\section*{Conducting area of a barrierless line from its temperature coefficient}

A straight line made of one metal, without a barrier or liner, has length $L$ between its voltage taps and resistance $R(T)$. Its conducting area $A$ follows from two slopes:
\begin{equation}
A=L\,\frac{d\rho_0/dT}{dR/dT},
\label{eq:goal}
\end{equation}
where $\rho_0(T)$ is the bulk resistivity of the metal in the crystal phase of the line. The derivation shows why the scattering at surfaces and grain boundaries drops out, and which premises make it do so. At each pause, write down your prediction before you read on.

\section*{1. Premises and conventions}

\begin{enumerate}
\item The cross-section is a rectangle of area $A$ and perimeter $P$, uniform along the line. The current runs along $x$, and the voltage taps exclude the contact resistance. With $\rho$ the resistivity of the line,
\begin{equation}
R=\frac{\rho L}{A}.
\label{eq:R}
\end{equation}
\item The conduction electrons have a spherical Fermi surface of radius $k_F$, speed $v$ and bulk mean free path $\lambda(T)$. The thermal energy is far below the Fermi energy, and $k_F$ does not depend on temperature.
\item An electron that hits a side face is reflected specularly with probability $p$. Otherwise it leaves diffusely, without memory of its direction along $x$.
\item Grain boundaries are planes perpendicular to $x$ with mean spacing $D$ and reflection probability $\Gamma<1$. They act through the Mayadas--Shatzkes scattering rate stated in Section 4.
\item The quantities $p$, $\Gamma$ and $D$ do not depend on temperature.
\item The path $\lambda$ is short compared with the width, the height and $D(1-\Gamma)/\Gamma$. Resistivities are kept to first order in the ratios of $\lambda$ to these lengths.
\item Thermal expansion is neglected until Section 7.
\end{enumerate}

The elementary charge is $e>0$, so an electron carries $-e$. The unit vector $\mathbf n$ points along the electron velocity.

\section*{2. The product $\rho_0\lambda$}

\paragraph{Pause and predict.} Warming the metal shortens $\lambda$ and raises $\rho_0$. Which property of the electrons fixes their product?

A field $E$ along $x$ changes the equilibrium occupation $f_0(\varepsilon)$ by a small amount $g$. Write this change as
\begin{equation}
g=eE\,n_x\,\Lambda\,\frac{\partial f_0}{\partial\varepsilon}.
\label{eq:g}
\end{equation}
This defines $\Lambda(\mathbf r,\mathbf n)$, an effective path length. The steady linear Boltzmann equation with relaxation time $\lambda/v$ is
\begin{equation}
v\,\mathbf n\cdot\nabla g+\frac{v}{\lambda}\,g=eE\,v\,n_x\frac{\partial f_0}{\partial\varepsilon}.
\end{equation}
Insert \eqref{eq:g} and divide by the common factors:
\begin{equation}
\mathbf n\cdot\nabla\Lambda+\frac{\Lambda}{\lambda}=1.
\label{eq:path}
\end{equation}
In the bulk nothing depends on position, and \eqref{eq:path} gives $\Lambda=\lambda$.

The current density sums $-e\,v\,n_x g$ over all states, with two spins per wavevector:
\begin{equation}
j=-\frac{2e}{8\pi^3}\int v\,n_x\,g\,d^3k .
\end{equation}
By premise 2, $-\partial f_0/\partial\varepsilon$ acts as a delta function at the Fermi energy. The radial integral then gives $k_F^2/(\hbar v)$, and this $v$ cancels the one in the current. What remains is an integral over directions:
\begin{equation}
\frac{j}{E}=\frac{e^2k_F^2}{4\pi^3\hbar}\int n_x^2\,\Lambda\,d\Omega .
\label{eq:j}
\end{equation}
Since $\int n_x^2\,d\Omega=4\pi/3$, the weighted mean
\begin{equation}
\langle F\rangle=\frac{3}{4\pi}\int n_x^2\,F\,d\Omega
\label{eq:mean}
\end{equation}
is normalised, $\langle1\rangle=1$. Average \eqref{eq:j} over the cross-section as well, and mark that average by a bar. The conductivity becomes
\begin{equation}
\sigma=\frac{\langle\bar\Lambda\rangle}{K},\qquad K=\frac{3\pi^2\hbar}{e^2k_F^2}.
\label{eq:sigma}
\end{equation}
For the bulk, $\Lambda=\lambda$ and $\sigma=1/\rho_0$, so
\begin{equation}
\rho_0\lambda=K.
\label{eq:K}
\end{equation}
The answer to the pause is the size of the Fermi surface. Temperature enters neither $k_F$ nor the constants, so $K$ is independent of temperature.

\section*{3. The loss at a side face}

\paragraph{Pause and predict.} A rough face disturbs the electrons that have just left it. How should the total loss of conductance per unit length of perimeter scale with $\lambda$: as $\lambda$ or as $\lambda^2$?

Put a face at $z=0$ with the metal at $z>0$. Electrons moving toward the face come from the interior, many paths away from any other face, so they have $\Lambda=\lambda$. Specular reflection keeps $n_x$ and passes this value on with weight $p$. Diffuse reflection contributes zero, because those electrons have lost their direction along $x$. The boundary condition for $n_z>0$ is therefore $\Lambda(z=0)=p\lambda$.

With variation along $z$ alone, \eqref{eq:path} is a first-order linear equation, solved by
\begin{equation}
\Lambda=\lambda\left[1-(1-p)\,e^{-z/(\lambda n_z)}\right],\qquad n_z>0.
\label{eq:face}
\end{equation}
The deficit summed over depth is
\begin{equation}
\int_0^\infty(\lambda-\Lambda)\,dz=(1-p)\,\lambda^2 n_z .
\label{eq:depth}
\end{equation}
The upper limit may be infinite at first order, because the deficit decays within a depth of order $\lambda$.

Next take the directional mean over the electrons that leave the face. With the polar angle $\theta$ measured from the normal and $n_x=\sin\theta\cos\phi$,
\begin{equation}
\frac{3}{4\pi}\int_{n_z>0}n_x^2n_z\,d\Omega
=\frac34\int_0^1(1-w^2)\,w\,dw=\frac{3}{16},
\label{eq:316}
\end{equation}
where $w=\cos\theta$ and the integral over $\phi$ has given $\pi$.

The deficit per unit length of perimeter is thus $\tfrac{3}{16}(1-p)\lambda^2$. One factor $\lambda$ is the depth of the disturbed layer, and the other is the path lost inside it. Multiply by $P$ and divide by $A$ to obtain the mean over the cross-section:
\begin{equation}
\langle\bar\Lambda\rangle=\lambda\left[1-\frac{3}{16}(1-p)\frac{\lambda P}{A}\right].
\label{eq:surf}
\end{equation}
Near a corner two such layers overlap. The overlap covers an area of order $\lambda^2$, so it changes the bracket by a term of order $\lambda^2/A$, which is second order.

\section*{4. The loss at grain boundaries}

In the Mayadas--Shatzkes description, the boundaries add a scattering rate per unit path that depends on direction. With $u=|n_x|$,
\begin{equation}
\frac1\Lambda=\frac1\lambda+\frac{b}{u},\qquad b=\frac{\Gamma}{(1-\Gamma)D}.
\label{eq:ms}
\end{equation}
The weight in \eqref{eq:mean} becomes $3u^2\,du$ on $0\le u\le1$, because directions with the same $u$ contribute equally. Set $a=b\lambda$. Then
\begin{equation}
\frac{\langle\Lambda\rangle}{\lambda}=3\int_0^1\frac{u^3}{u+a}\,du .
\label{eq:msint}
\end{equation}

\paragraph{Pause and predict.} For directions with $u<a$ the ratio $a/u$ is not small. Can you still extract the first-order term of \eqref{eq:msint} safely?

Yes, by an algebraic division that needs no series:
\begin{equation}
\frac{u^3}{u+a}=u^2-a\,u+\frac{a^2u}{u+a}.
\end{equation}
The last fraction lies between $0$ and $a^2$, so its contribution to \eqref{eq:msint} is at most $3a^2$. The first two terms integrate to
\begin{equation}
\frac{\langle\Lambda\rangle}{\lambda}=1-\frac32\,b\lambda+O(b^2\lambda^2).
\label{eq:gb}
\end{equation}

\section*{5. A size term without temperature}

Both losses are of first order in $\lambda$. The influence of one on the other contains the product of two small ratios and is second order. The losses therefore add:
\begin{equation}
\langle\bar\Lambda\rangle=\lambda(1-C\lambda),\qquad
C=\frac{3}{16}(1-p)\frac PA+\frac32\,\frac{\Gamma}{(1-\Gamma)D}.
\label{eq:C}
\end{equation}

\paragraph{Pause and predict.} Take the reciprocal to get the resistivity. Does the size contribution grow, shrink or stay put when the line warms?

From \eqref{eq:sigma}, to first order in $C\lambda$,
\begin{equation}
\rho=\frac{K}{\lambda(1-C\lambda)}=\frac K\lambda(1+C\lambda)=\rho_0+KC .
\label{eq:add}
\end{equation}
It stays put. The fractional increase $C\lambda$ falls as the line warms, while the prefactor $\rho_0$ rises, and their product $\rho_0\lambda C=KC$ contains no temperature.

Insert \eqref{eq:add} into \eqref{eq:R}:
\begin{equation}
R(T)=\frac LA\left[\rho_0(T)+KC\right].
\end{equation}
Surfaces and grain boundaries shift this curve upward without tilting it. Differentiate:
\begin{equation}
\frac{dR}{dT}=\frac LA\,\frac{d\rho_0}{dT}.
\label{eq:slope}
\end{equation}
Solving for $A$ gives \eqref{eq:goal}. The quantities $p$, $\Gamma$, $D$ and $P$ have disappeared, so none of them has to be known.

The crystal phase remains in the result. The area obtained is proportional to the slope $d\rho_0/dT$ that is put in. If that slope belongs to another phase and is larger by some factor, the area comes out larger by the same factor.

\section*{6. What a constant $\rho_0\lambda$ does not secure}

\paragraph{Pause and predict.} Suppose $K$ is constant but $C\lambda$ is no longer small. Does \eqref{eq:goal} survive?

Let the next term of the path expansion be $B\lambda^2$, with $B$ independent of temperature:
\begin{equation}
\langle\bar\Lambda\rangle=\lambda(1-C\lambda+B\lambda^2).
\end{equation}
Taking the reciprocal to second order and using $\lambda=K/\rho_0$, we find
\begin{equation}
\rho=\rho_0+KC+\frac{K^2(C^2-B)}{\rho_0}.
\end{equation}
Define $s=d\rho/d\rho_0$. Its value is
\begin{equation}
s=1+(B-C^2)\lambda^2 .
\label{eq:second}
\end{equation}
A constant $K$ thus removes the first-order change of slope and leaves a second-order one. Formula \eqref{eq:goal} then returns
\begin{equation}
A_{\rm est}=L\,\frac{d\rho_0/dT}{dR/dT}=\frac As .
\end{equation}

For grain boundaries alone, \eqref{eq:ms} gives $s$ at any strength. Use $y=1/\lambda=\rho_0/K$ as the variable. Then $1/\Lambda=y+b/u$, hence $d\Lambda/dy=-\Lambda^2$. Since $\rho=K/\langle\Lambda\rangle$,
\begin{equation}
s=\frac{d}{dy}\frac1{\langle\Lambda\rangle}=\frac{\langle\Lambda^2\rangle}{\langle\Lambda\rangle^2}\ge1 .
\label{eq:jensen}
\end{equation}
The inequality holds because the variance $\langle\Lambda^2\rangle-\langle\Lambda\rangle^2$ cannot be negative.

\paragraph{Pause and predict.} Stronger boundary scattering makes the paths more unequal. Does $s$ grow without bound?

Write $\Lambda=\lambda\eta$ with $\eta=u/(u+a)$, so that $\partial\eta/\partial a=-\eta/(u+a)$. Then
\begin{equation}
\frac{\partial\ln s}{\partial a}=2\left[\frac{\langle\eta/(u+a)\rangle}{\langle\eta\rangle}-\frac{\langle\eta^2/(u+a)\rangle}{\langle\eta^2\rangle}\right].
\end{equation}
Both fractions are averages of $1/(u+a)$. The second carries an extra weight $\eta$, which increases with $u$ and so favours the smaller values of $1/(u+a)$. The bracket is positive, and $s$ rises with $a$. For $a\to\infty$, $\eta$ becomes proportional to $u$, and
\begin{equation}
s\to\frac{\langle u^2\rangle}{\langle u\rangle^2}=\frac{3/5}{(3/4)^2}=\frac{16}{15}.
\end{equation}
So $s$ is bounded. With boundaries of this type and perfectly specular side faces, the estimate obeys $\tfrac{15}{16}A<A_{\rm est}\le A$ for every grain size.

The estimated area is compared with the true area through the ratio $A_{\rm est}/A=1/s$, plotted against $a=b\lambda$ for grain boundaries alone, with perfectly specular side faces ($p=1$). The estimate stays close to the true area while $a$ is small, then falls below it and levels off toward the limit 15/16.

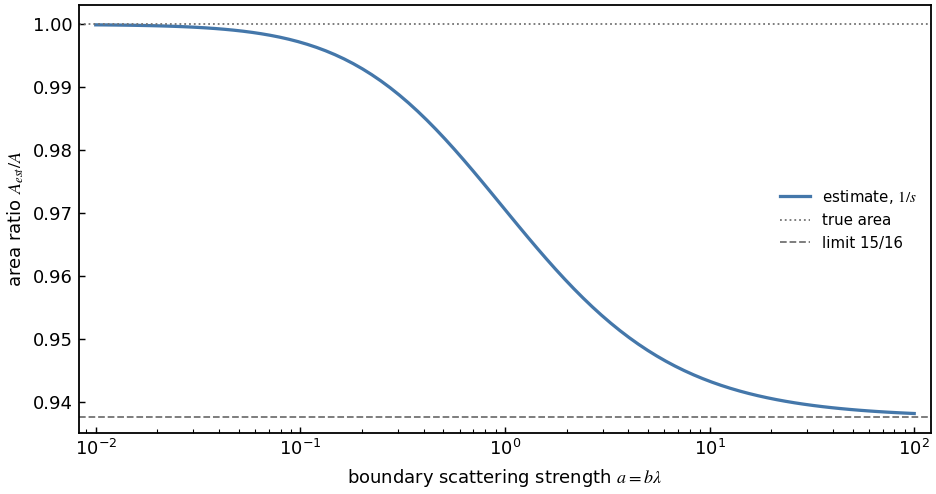

\section*{7. Letting the line expand}

Replace premise 7 by free, uniform expansion. Every length of the line, including $D$, is multiplied by $q(T)$, with $q=1$ and $dq/dT=\beta$ at a reference temperature. The number of conduction electrons per atom stays fixed, and so do $p$ and $\Gamma$.

\paragraph{Pause and predict.} The line grows, the grains grow and the Fermi sphere shrinks. What happens to the size part of the resistance?

The electron density scales as $q^{-3}$, so $k_F$ scales as $q^{-1}$ and $K$ as $q^2$. The coefficient $C$ is an inverse length and scales as $q^{-1}$, as does $L/A$. The product $KCL/A$ therefore scales as $q^{2-1-1}=1$ and does not change. The bulk part keeps one factor $1/q$:
\begin{equation}
R=\frac{L}{A}\left[\frac{\rho_0}{q}+KC\right],
\end{equation}
where $L$, $A$, $K$ and $C$ now denote reference values. Differentiate at $q=1$ and solve for the area:
\begin{equation}
A=L\,\frac{d\rho_0/dT-\beta\rho_0}{dR/dT}.
\label{eq:expand}
\end{equation}
Here $\rho_0$ is the resistivity computed with the actual dimensions at each temperature. Relative to \eqref{eq:goal}, the area falls by the fraction $\beta\rho_0/(d\rho_0/dT)$, and scattering at surfaces and grain boundaries still drops out.

\section*{8. Illustration: a tungsten line}

Consider a barrierless line of bcc tungsten, described by the model above. Its length is 5000 nm. The made-up readings are 33.0 $\Omega$ at 283 K and 35.2 $\Omega$ at 303 K. The bulk slope is an assumed 0.2 $\Omega\,$nm/K, constant over this interval. The bulk resistivity at the midpoint, 293 K, is an assumed 55 $\Omega\,$nm. The area below is therefore that of the model line.

\paragraph{Pause and predict.} Which of these two assumed bulk values does \eqref{eq:goal} need?

It needs the slope. The readings give
\begin{equation}
\frac{dR}{dT}=\frac{R_2-R_1}{T_2-T_1},
\end{equation}
which is 0.110 $\Omega$/K. Equation \eqref{eq:goal} then yields a conducting area of 9091 nm$^2$.

The assumed bulk resistivity serves to expose the size term. The mean reading and this area give a line resistivity of 62 $\Omega\,$nm, so $KC$ is 7 $\Omega\,$nm. Ignoring this term and setting $A=L\rho_0/R$ would give 8065 nm$^2$, a smaller area, because the size resistance would be mistaken for a narrower conductor.

The first-order premise can be examined with the same numbers. The ratio $C\lambda=KC/\rho_0$ is 0.127, and its square is 0.016. By \eqref{eq:second}, this square times $B/C^2-1$ is the leading correction to the slope ratio $s$.

For free expansion, the compiled linear coefficient of bcc tungsten at 293 K is 4.5 ppm/K (Kaye and Laby Online). Equation \eqref{eq:expand} lowers the area by 0.12\,\%, to 9080 nm$^2$.